# Three-body phase space and the short-range breakup threshold law

## Statement

### Conventions and premises

The particles are nonrelativistic, spinless and distinguishable, with masses $m_1,\dots,m_N$ and total mass $M$. Momenta $\mathbf p_i$ and kinetic energies $E_i=p_i^2/2m_i$ refer to the centre-of-mass frame, and $E=\sum_iE_i$. At zero total momentum $N-1$ momenta are independent. In a periodic box of side $L\to\infty$ the number of free states in an interval $dE$ is $L^{3(N-1)}\rho_N(E)\,dE$, where

$$\rho_N(E)=\int\frac{d^3p_1\cdots d^3p_N}{(2\pi\hbar)^{3(N-1)}}\;\delta^3\Big(\sum_i\mathbf p_i\Big)\,\delta\Big(E-\sum_iE_i\Big).\tag{1}$$

In the breakup reaction $1+(23)\to1+2+3$, particle 1 strikes a molecule of binding energy $B>0$. With $m_{23}=m_2+m_3$, the reduced masses of the molecule and of the collision are

$$\mu_r=\frac{m_2m_3}{m_{23}},\qquad \mu_R=\frac{m_1m_{23}}{M}.$$

The collision energy in the centre-of-mass frame is $B+E$, so the threshold lies at $E=0$. The incident relative speed $v=\sqrt{2(B+E)/\mu_R}$ tends there to $v_0=\sqrt{2B/\mu_R}$.

The breakup amplitude $T$ is the transition matrix element for an initial state consisting of a molecule normalised to one and an incident plane wave of unit amplitude. The final states are plane waves of unit amplitude. Breakup is called **short-range** here when $T$ tends to a finite constant $T_0\ne0$ as $E\to0$, uniformly over all directions and energy sharings of the fragments. The second derivation obtains this property from a source confined to a finite region.

### Results

**Density of states.** For $N\ge2$ and $E>0$,

$$\rho_N(E)=\left(\frac{m_1\cdots m_N}{M}\right)^{3/2}\frac{E^{(3N-5)/2}}{(2\pi\hbar^2)^{3(N-1)/2}\,\Gamma\big(\tfrac32(N-1)\big)},\tag{2}$$

and for three bodies

$$\rho_3(E)=\left(\frac{m_1m_2m_3}{M}\right)^{3/2}\frac{E^2}{16\pi^3\hbar^6}.\tag{3}$$

**Threshold law.** The cross section for short-range breakup is

$$\sigma(E)\simeq\left(\frac{m_1m_2m_3}{M}\right)^{3/2}\frac{|T_0|^2}{8\pi^2\hbar^7v_0}\,E^2,\tag{4}$$

where $\simeq$ means that the ratio of the two sides tends to one as $E\to0$.

**Dalitz plot.** The Dalitz plot is the distribution of events in the $(E_1,E_2)$ plane at fixed $E$. A constant amplitude fills the allowed region, an ellipse of area $\mathcal A$, with uniform probability density:

$$\frac{d^2P}{dE_1\,dE_2}=\frac1{\mathcal A},\qquad \mathcal A=\frac\pi2\sqrt{\frac{m_1m_2m_3}{M^3}}\;E^2.\tag{5}$$

**Single-particle spectrum.** For a constant amplitude and $0\le E_1\le E_1^{\max}$,

$$\frac{dP}{dE_1}=\frac{8}{\pi(E_1^{\max})^2}\sqrt{E_1(E_1^{\max}-E_1)},\qquad E_1^{\max}=\frac{M-m_1}{M}\,E.\tag{6}$$

The spectrum is symmetric about $E_1^{\max}/2$, which is therefore both its mean and its maximum. The spectra of particles 2 and 3 follow by relabelling, and the three means add up to $E$.

## First derivation: integration in momentum space

### Reduction to the energies

For $N=3$ the momentum delta function in (1) sets $\mathbf p_3=-\mathbf p_1-\mathbf p_2$. Let $\theta$ be the angle between $\mathbf p_1$ and $\mathbf p_2$. Integration over the direction of $\mathbf p_1$ gives $4\pi$, and integration over the azimuth of $\mathbf p_2$ about it gives $2\pi$, so

$$d^3p_1\,d^3p_2\to8\pi^2p_1^2p_2^2\,dp_1\,dp_2\,d\cos\theta.$$

At fixed $p_1$ and $p_2$, the relation $p_3^2=p_1^2+p_2^2+2p_1p_2\cos\theta$ gives $p_1p_2\,d\cos\theta=p_3\,dp_3$. Since $p_i\,dp_i=m_i\,dE_i$, the measure becomes $8\pi^2m_1m_2m_3\,dE_1\,dE_2\,dE_3$. The energy delta function removes $dE_3$ and leaves

$$d\rho_3=\frac{m_1m_2m_3}{8\pi^4\hbar^6}\,dE_1\,dE_2.\tag{7}$$

The coefficient is independent of $E_1$ and $E_2$. Equal areas of the allowed region thus contain equal numbers of states.

### The allowed region

The condition $|\cos\theta|\le1$ reads

$$(m_3E_3-m_1E_1-m_2E_2)^2\le4m_1m_2E_1E_2.\tag{8}$$

Insert $E_3=E-E_1-E_2$ and abbreviate $C=m_3E-(m_1+m_3)E_1$. Then (8) is a quadratic inequality for $E_2$:

$$m_{23}^2E_2^2-2\,(m_{23}C+2m_1m_2E_1)\,E_2+C^2\le0.$$

One quarter of its discriminant is $4m_1m_2E_1(m_{23}C+m_1m_2E_1)$. The identity $(m_1+m_3)m_{23}-m_1m_2=m_3M$ turns the last bracket into $m_3M(E_1^{\max}-E_1)$, with $E_1^{\max}=m_{23}E/M$. The roots are therefore

$$E_2^\pm=\frac{m_{23}C+2m_1m_2E_1\pm2\sqrt{m_1m_2m_3M\,E_1(E_1^{\max}-E_1)}}{m_{23}^2}.$$

They are real for $0\le E_1\le E_1^{\max}$. The boundary is a bounded conic, hence an ellipse, and its chord at fixed $E_1$ has the length

$$E_2^+-E_2^-=\frac{4\sqrt{m_1m_2m_3M}}{m_{23}^2}\sqrt{E_1(E_1^{\max}-E_1)}.\tag{9}$$

The graph of the last square root is a semicircle of diameter $E_1^{\max}$, with area $\pi(E_1^{\max})^2/8$. Integrating (9) over $E_1$ therefore gives the area $\mathcal A$ in (5). Multiplying $\mathcal A$ by the coefficient in (7) gives (3).

### Cross section and distributions

The golden rule, written with the full amplitude $T$, gives the transition rate into an element $d\rho_3$ of the continuum. With the normalisation stated above the incident flux is $v$, so

$$d\sigma=\frac{2\pi}{\hbar v}\,|T|^2\,d\rho_3,\qquad \sigma=\frac{2\pi}{\hbar v}\,\langle|T|^2\rangle\,\rho_3(E).\tag{10}$$

The brackets denote the average over all final states of energy $E$. If $|T-T_0|\le\epsilon|T_0|$ for all these states, with $\epsilon<1$, then

$$(1-\epsilon)^2\le\frac{\langle|T|^2\rangle}{|T_0|^2}\le(1+\epsilon)^2.$$

For short-range breakup $\epsilon$ can be taken to zero as $E\to0$, while $v\to v_0$. Equations (3) and (10) then give (4).

For constant $T$ the probability of an event is proportional to $d\rho_3$. By (7) it is uniform over the ellipse, which proves (5). The probability per unit $E_1$ is the chord (9) divided by $\mathcal A$, which proves (6).

### Any number of bodies

A Laplace transform removes the energy delta function from (1). For $\beta>0$,

$$Z(\beta)=\int_0^\infty\rho_N(E)\,e^{-\beta E}dE=\int\frac{\prod_id^3p_i\,e^{-\beta p_i^2/2m_i}}{(2\pi\hbar)^{3(N-1)}}\,\delta^3\Big(\sum_i\mathbf p_i\Big).$$

Each exponential is $(2\pi m_i/\beta)^{3/2}$ times a normalised Gaussian with variance $m_i/\beta$ per Cartesian component. The delta function forms the convolution of these Gaussians and evaluates it at the origin. Variances add under convolution, so the result is a normalised Gaussian of variance $M/\beta$, whose value at the origin is $(\beta/2\pi M)^{3/2}$. With $n=3(N-1)$,

$$Z(\beta)=\left(\frac{m_1\cdots m_N}{M}\right)^{3/2}(2\pi\hbar^2\beta)^{-n/2}.$$

The function whose Laplace transform is $\beta^{-n/2}$ is $E^{n/2-1}/\Gamma(n/2)$. Since $n/2-1=(3N-5)/2$, this proves (2).

## Second derivation: outgoing waves in configuration space

### One particle in many dimensions

Add the particles one at a time, in any order, and let $M_j$ be the mass of the first $j$. The Jacobi vector $\mathbf r_j$ joins their centre of mass to the next particle and carries the reduced mass $\mu_j=M_jm_{j+1}/M_{j+1}$. Each step replaces two positions by their difference and their weighted mean. It has unit Jacobian and splits the kinetic energy without cross terms. The product of the reduced masses telescopes, and it defines a mass $\mu$:

$$\mu^{N-1}=\prod_{j=1}^{N-1}\mu_j=\frac{m_1\cdots m_N}{M}.\tag{11}$$

Collect the scaled vectors $\sqrt{\mu_j/\mu}\;\mathbf r_j$ into one vector $\mathbf x$ with $n=3(N-1)$ components. By (11) this scaling also has unit Jacobian. The internal kinetic energy becomes $H_0=-\hbar^2\nabla^2/2\mu$, that of a single particle in $n$ dimensions. Its wave number is $k=\sqrt{2\mu E}/\hbar$, and $s=|\mathbf x|$ is called the hyperradius.

### The outgoing Green function

Let $g$ be the outgoing solution of $(\nabla^2+k^2)g=-\delta^n(\mathbf x)$. It depends on $s$, and for $s>0$ it obeys

$$g''+\frac{n-1}{s}\,g'+k^2g=0.$$

The substitution $g=s^{-\nu}w(ks)$ with $\nu=n/2-1$ gives Bessel's equation of order $\nu$ for $w$. With the time factor $e^{-iEt/\hbar}$, the outgoing solution is the Hankel function $H_\nu^{(1)}=J_\nu+iY_\nu$:

$$g(s)=\frac i4\left(\frac{k}{2\pi s}\right)^{\nu}H_\nu^{(1)}(ks).\tag{12}$$

To verify the prefactor, use $H_\nu^{(1)}(y)\simeq-(i/\pi)\Gamma(\nu)(2/y)^\nu$ as $y\to0$. It gives $g\simeq\Gamma(\nu)/(4\pi^{\nu+1}s^{2\nu})$ near the origin. The unit sphere in $n$ dimensions has the area $\Omega_n=2\pi^{\nu+1}/\Gamma(\nu+1)$, so $-\Omega_ns^{n-1}g'\to1$, as the delta function requires.

### Density of states

The operator $G=(E-H_0+i0)^{-1}$ has the kernel $-(2\mu/\hbar^2)\,g(|\mathbf x-\mathbf x'|)$. The number of states per unit energy and unit configuration volume is the diagonal element of $\delta(E-H_0)=-\operatorname{Im}G/\pi$. Because the coordinate changes preserve volume, this number is $\rho_N$. The imaginary part of (12) contains $J_\nu(ks)$, which tends to $(ks/2)^\nu/\Gamma(\nu+1)$ at small $s$. Hence

$$\rho_N=\frac{2\mu}{\pi\hbar^2}\operatorname{Im}g(0)=\frac{\mu}{2\pi\hbar^2}\,\frac{(k^2/4\pi)^\nu}{\Gamma(\nu+1)}=\left(\frac{\mu}{2\pi\hbar^2}\right)^{n/2}\frac{E^{n/2-1}}{\Gamma(n/2)}.$$

By (11), $\mu^{n/2}=(m_1\cdots m_N/M)^{3/2}$. This proves (2) and, with $n=6$, (3).

### Flux from a confined source

For three bodies $\nu=2$, $\Omega_6=\pi^3$ and $\mu=\sqrt{\mu_r\mu_R}$. Let the breakup part $\psi$ of the wave function obey

$$(E-H_0)\,\psi=S(\mathbf x),\tag{13}$$

where the source $S$ contains all interaction terms and belongs to an incident wave of unit amplitude. Three premises are made about it:

1. $S$ vanishes for $s>b$, with $b$ independent of $E$.
2. $S$ has an integrable limit $S_0$ at threshold, in the sense that $\int|S-S_0|\,d^6x\to0$.
3. The integral $T_0=\int S_0\,d^6x$ is not zero.

The outgoing solution is $\psi=GS$. Let $s\to\infty$ at fixed $E>0$ along a unit vector $\mathbf u$. Then $|\mathbf x-\mathbf x'|=s-\mathbf u\cdot\mathbf x'+O(b^2/s)$ for all points of the source, and

$$\psi\to-\frac{2\mu}{\hbar^2}\,g(s)\,T(k\mathbf u),\qquad T(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf x'}S(\mathbf x')\,d^6x'.\tag{14}$$

This $T$ is the projection of the interaction terms on a final plane wave, that is, the breakup amplitude. At large argument $|H_2^{(1)}(ks)|^2\to2/(\pi ks)$, so $|g|^2\to k^3/(128\pi^5s^5)$. The radial current is $(\hbar k/\mu)|\psi|^2$. Multiplying it by the surface element $s^5d\Omega$ and dividing by the incident flux $v$ gives

$$\frac{d\sigma}{d\Omega}=\frac{\mu k^4}{32\pi^5\hbar^3v}\,|T(k\mathbf u)|^2.\tag{15}$$

The inequality $|e^{-iy}-1|\le|y|$ for real $y$, with premise 1, bounds the variation of the amplitude:

$$|T(k\mathbf u)-T_0|\le kb\int|S|\,d^6x+\int|S-S_0|\,d^6x.\tag{16}$$

The right side is independent of $\mathbf u$ and tends to zero by premise 2. With premise 3 the breakup is therefore short-range in the sense defined above. Integrating (15) over the sphere of area $\pi^3$ and inserting $k^4=4\mu^2E^2/\hbar^4$ gives

$$\sigma\simeq\frac{\mu^3|T_0|^2E^2}{8\pi^2\hbar^7v_0},$$

which is (4).

### Energy sharing from isotropy

For constant $T$, (15) is isotropic in six dimensions. Take as Jacobi vectors $\mathbf r$, from particle 3 to particle 2, and $\mathbf R$, from the centre of mass of that pair to particle 1. Their conjugate momenta are $\mathbf q=(m_3\mathbf p_2-m_2\mathbf p_3)/m_{23}$ and $\mathbf p_1$. Since $E=p_1^2/2\mu_R+q^2/2\mu_r$, a hyperangle $\alpha$ between $0$ and $\pi/2$ is defined by

$$p_1=\sqrt{2\mu_RE}\,\sin\alpha,\qquad q=\sqrt{2\mu_rE}\,\cos\alpha.$$

The two three-dimensional parts of $k\mathbf u$ have the lengths $k\sin\alpha$ and $k\cos\alpha$. Polar coordinates in each part give $d\Omega=\sin^2\alpha\cos^2\alpha\,d\alpha\,d\Omega_R\,d\Omega_r$, where the last two factors are ordinary solid angles. Let $z$ be the cosine of the angle between $\mathbf p_1$ and $\mathbf q$. The other three angles integrate to $8\pi^2$, and division by $\pi^3$ leaves

$$dP=\frac8\pi\sin^2\alpha\cos^2\alpha\,d\alpha\,dz,\qquad-1\le z\le1.\tag{17}$$

From $\mathbf p_2=\mathbf q-(m_2/m_{23})\,\mathbf p_1$ and $\mu_R/m_1=m_{23}/M$, the particle energies are

$$E_1=E_1^{\max}\sin^2\alpha,\qquad E_2=\frac{q^2}{2m_2}+\frac{m_2p_1^2}{2m_{23}^2}-\frac{2\mu E}{m_{23}}\,z\sin\alpha\cos\alpha.$$

The first two terms of $E_2$ are linear in $E_1$, and $\sin\alpha\cos\alpha=\sqrt{E_1(E_1^{\max}-E_1)}/E_1^{\max}$. The lines $z=\pm1$ therefore map onto an ellipse. Because $E_1$ does not depend on $z$, the Jacobian is a single product:

$$\left|\frac{\partial(E_1,E_2)}{\partial(\alpha,z)}\right|=\frac{4\mu E^2}{M}\sin^2\alpha\cos^2\alpha.$$

Its angular factor cancels that of (17). The density in the $(E_1,E_2)$ plane is the constant $2M/(\pi\mu E^2)=1/\mathcal A$, which proves (5).

Integrating (17) over $z$ gives $(16/\pi)\sin^2\alpha\cos^2\alpha\,d\alpha$. Division by $dE_1=2E_1^{\max}\sin\alpha\cos\alpha\,d\alpha$ gives $8\sin\alpha\cos\alpha/(\pi E_1^{\max})$, which is (6).

## What each route assumes

### Premises common to both

Both routes use the kinetic energies $p_i^2/2m_i$ in three space dimensions, conservation of energy and momentum, and distinguishable particles. Equations (2) and (3) need nothing more. The law (4) also uses $B>0$, which makes $v_0$ nonzero, so that the incident flux contributes no power of $E$.

### The momentum-space route

This route takes the golden rule (10) as given and postulates the limit $T\to T_0$. It makes no statement about where in space the interaction acts. Any amplitude can be inserted in (10), and two examples show that the exponent 2 depends on the postulate. Averages over the states of energy $E$ follow from (17), which gives $\langle\cos^2\alpha\rangle=1/2$ and $\langle1/\cos^2\alpha\rangle=4$.

- An amplitude proportional to one Cartesian component $q_x$ of $\mathbf q$ vanishes at threshold. Here $\langle q_x^2\rangle=\mu_rE/3$, and $\sigma$ rises as $E^3$.
- An amplitude proportional to $1/q$ diverges at threshold. Here $\langle q^{-2}\rangle=2/(\mu_rE)$, and $\sigma$ rises as $E$.

Since $q^2$ is proportional to $E_1^{\max}-E_1$, neither amplitude fills the Dalitz plot uniformly.

### The configuration-space route

This route uses the Schrödinger equation (13), the outgoing boundary condition and the probability current. It needs neither the golden rule nor a count of states to reach (4). The constancy of $T$ is its conclusion, and the three premises on the source take the place of the postulate.

**Confinement.** Premise 1 says that the fragments move freely for $s>b$. Two particles can be close together at arbitrarily large $s$, so this is a premise about the three-body wave and does not follow from a finite range of the pair potentials. It supplies the energy scale

$$E_b=\frac{\hbar^2}{2\mu b^2},\qquad kb=\sqrt{E/E_b},$$

which controls the first term of the bound (16).

**A limit at threshold.** Premise 2 can be derived for a confined interaction. Write $S=S_d+U\psi$, where $U$ is a bounded real potential independent of $E$, and the driving term $S_d$ is square integrable and continuous in norm at $E=0$. Let both vanish for $s>b$. Then $(1-UG)S=S_d$.

As $k\to0$, $g$ tends to $1/(4\pi^3s^4)$, with a difference of order $k^2/s^2$. Both functions are integrable over a ball in six dimensions, so $UG$ is a compact operator on the ball and is continuous in norm at $E=0$. By the Fredholm alternative, $S$ has a limit unless $S=UGS$ has a nonzero solution at $E=0$. Such a solution gives a wave $\psi=GS$ that obeys $(H_0+U)\psi=0$ and falls at least as fast as $s^{-4}$. This wave is square integrable in six dimensions. Premise 2 thus holds if $H_0+U$ has no bound state at zero energy.

**A nonzero integral.** Premise 3 is a condition on symmetry as well as on strength. A source that is odd under $\mathbf r\to-\mathbf r$, the exchange of two particles of equal mass, integrates to zero. Its amplitude (14) is odd in $\mathbf q$, and a nonzero linear term gives the $E^3$ law found above.

## Example: a model of H + H₂ → H + H + H

Model the dissociation of a hydrogen molecule by a hydrogen atom in a process plasma with three distinguishable spinless atoms of mass $m$ = 1.008 amu. The binding energy has the assumed value $B$ = 4.5 eV. The source is taken to be independent of $E$ and uniform inside an assumed hyperradius $b$ = 0.2 nm. The numbers below belong to this model.

For equal masses $\mu_r=m/2$, $\mu_R=2m/3$ and $\mu=m/\sqrt3$ = 0.582 amu. An atom striking a molecule at rest reaches threshold at the laboratory energy $MB/m_{23}=3B/2$ = 6.75 eV, with $v_0$ = 35.9 km/s. Equation (3) gives $\rho_3/E^2$ = 5.44 meV⁻³ nm⁻⁶.

The average of $e^{-i\mathbf k\cdot\mathbf x}$ over directions in six dimensions is $8J_2(ks)/(ks)^2$. Integrating it over the ball with the weight $6s^5ds/b^6$, and using $\int y^3J_2(y)\,dy=y^3J_3(y)$, gives

$$T=T_0F(kb),\qquad F(y)=\frac{48J_3(y)}{y^3},\qquad F^2=1-\frac{y^2}{8}+O(y^4).$$

By (15) the model cross section is the right side of (4) multiplied by $F^2v_0/v$. The energy scale is $E_b$ = 0.898 meV. In the table the cross section is divided by its value $\sigma_{\rm ref}$ at the first energy, so that $T_0$ cancels.

| $E$ (meV) | $kb$ | $\rho_3$ (meV⁻¹ nm⁻⁶) | $F^2$ | $\sigma/\sigma_{\rm ref}$ |
|---|---|---|---|---|
| 0.01 | 0.106 | 5.44 × 10⁻⁴ | 0.999 | 1 |
| 0.1 | 0.334 | 0.0544 | 0.986 | 98.8 |
| 1 | 1.06 | 5.44 | 0.869 | 8700 |
| 3 | 1.83 | 49.0 | 0.653 | 5.88 × 10⁴ |

The factor $F^2$ falls to 0.9 at $kb$ = 0.916, or $E$ = 0.753 meV. At that energy $1-v_0/v$ is 8.4 × 10⁻⁵. The departure from the $E^2$ law in this model is therefore governed by the size of the source.

Multiplying the threshold law (4) by $F^2v_0/v$ gives the model cross section, which is plotted together with (4) for $b$ = 0.2 nm and $B$ = 4.5 eV, both in units of $\sigma_{\rm ref}$. Well below $E_b$ = 0.898 meV the two follow the same line of slope 2 on the logarithmic axes. Above $E_b$ the fall of $F^2$ increasingly offsets the growth of phase space, and the model cross section bends away from the line and passes through a maximum.

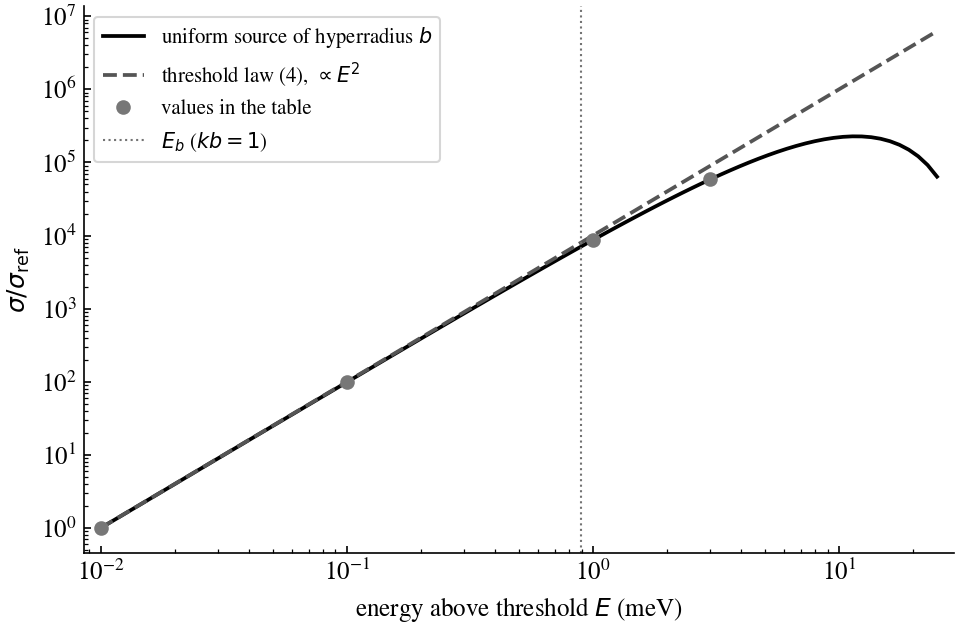

The amplitude of this spherical source is independent of $\mathbf u$, so (5) and (6) hold at each energy in the table. For equal masses (8) becomes

$$\sum_{i=1}^3\left(E_i-\frac E3\right)^2\le\frac{E^2}{6}.$$

In the plane $E_1+E_2+E_3=E$ this is the disc inscribed in the triangle $E_i\ge0$. It covers the fraction $\mathcal A/(E^2/2)=\pi/(3\sqrt3)$ = 0.605 of the triangle, and momentum conservation excludes the rest. Each atom has a maximum energy $2E/3$ and a mean energy $E/3$.

A given atom carries more than $E/2$ when $\alpha>\pi/3$. By (17) the probability of this is $1/3-\sqrt3/(4\pi)$ = 0.196. Two atoms cannot both exceed $E/2$, so the probability that one of the three does is three times as large, 0.587.